Follow one electron into a gate dielectric 2.8 nm thick, with band parameters close to those of silicon dioxide. It enters at $x=0$ with energy $E=-0.27$ eV, measured from the emitter Fermi level, and keeps that energy all the way. The band edge $U(x)$ starts 3.26 eV above it and falls linearly, since image force and charge in the dielectric are left out. In the WKB approximation the exponential factor in the electron's probability density is $e^{-S}$, where $S(x)=2\int_0^x\kappa\,dx'$; the 2 comes from squaring the amplitude. The decay constant $\kappa$ follows from a two-band dispersion and depends only on $u=U-E$; it vanishes once the edge has dropped to the electron's energy. In the figure each solid line joins points of equal $e^{-S}$, so an electron moving along a horizontal arrow pays for its passage line by line.

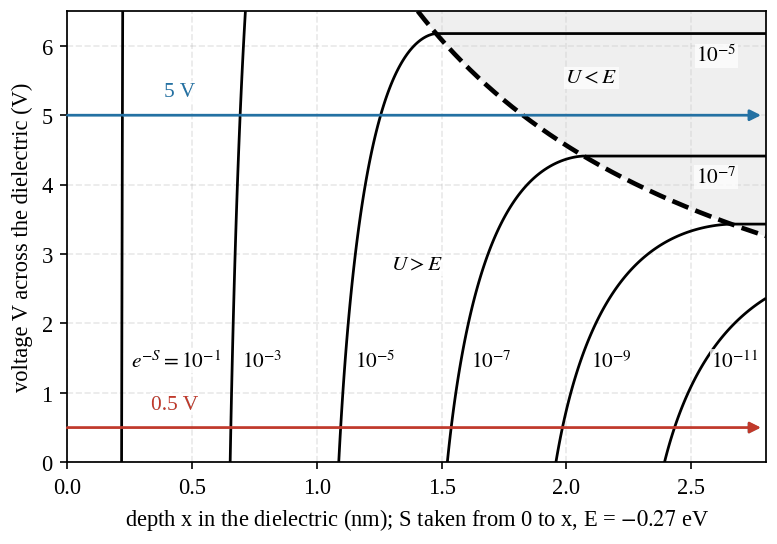

Start with the red arrow. The lines come at almost equal intervals, two decades for roughly every 0.45 nm, because half a volt hardly lowers the barrier. The electron is still below the band edge when it reaches the collector, where its transmission is $2.4\times10^{-13}$, a loss of 12.6 decades.

Now send it along the blue arrow. The first line is met at practically the same depth as before. Then the intervals widen: the edge is sinking towards $E$, and $\kappa$ sinks with it. After the last solid line on its path the electron travels on to the dashed curve, where $U=E$. There, at about 1.83 nm, tunnelling ends. In the grey region the electron moves in the conduction band of the dielectric, and $S$ stays fixed.

How much has it lost by then? The arrow runs between two labelled plateaus, and their heights supply the answer. Changing the integration variable from $x$ to $u$ gives, for any electron that leaves the barrier inside the dielectric,

$$S_{\text{exit}}=\frac{2}{F}\int_0^{3.26\ \text{eV}}\kappa(u)\,du ,$$

with $F=V/(2.8\ \text{nm})$ and $u$ in eV. The integral is the same at every voltage, so the number of decades lost, multiplied by $V$, must be constant. The $10^{-5}$ plateau lies near 6.2 V and the $10^{-7}$ plateau near 4.4 V; both products are close to 31 V. At 5 V the loss is therefore $31/5\approx6.2$ decades. The same constant fixes where the $10^{-9}$ line must level off, which can be checked on the short flat piece at the right edge.

The higher voltage has thus saved $12.6-6.2=6.4$ decades. The figure also shows where along the path they were saved. Stop both electrons at 1.83 nm. The red arrow is there between its $10^{-7}$ and $10^{-9}$ lines, at about 1.54 and 1.99 nm, and interpolation gives a loss of 8.3 decades. The blue electron has lost 6.2. Up to this depth, the lowering of the barrier has gained only 2.1 decades. The other 4.3 are gained in the last nanometre, where the red electron goes on paying and the blue one pays nothing. Two thirds of the gain comes from the stretch of dielectric that has ceased to be a barrier.

This is the change from direct to Fowler–Nordheim tunnelling, seen from the electron's side. In the direct regime the exponent is collected over the whole film, and extra thickness always costs transmission. Beyond the dashed curve, dielectric added at constant *field* leaves the exponent unchanged, while dielectric added at constant *voltage* lowers $F$ and raises it. The proportionality $S_{\text{exit}}\propto1/F$ does not rest on a parabolic band, either. It needs only a linear band edge and a $\kappa$ that is a function of $u$ alone. The dispersion sets the constant, here 31 V for this film and this electron; the straight edge sets the law.

The calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
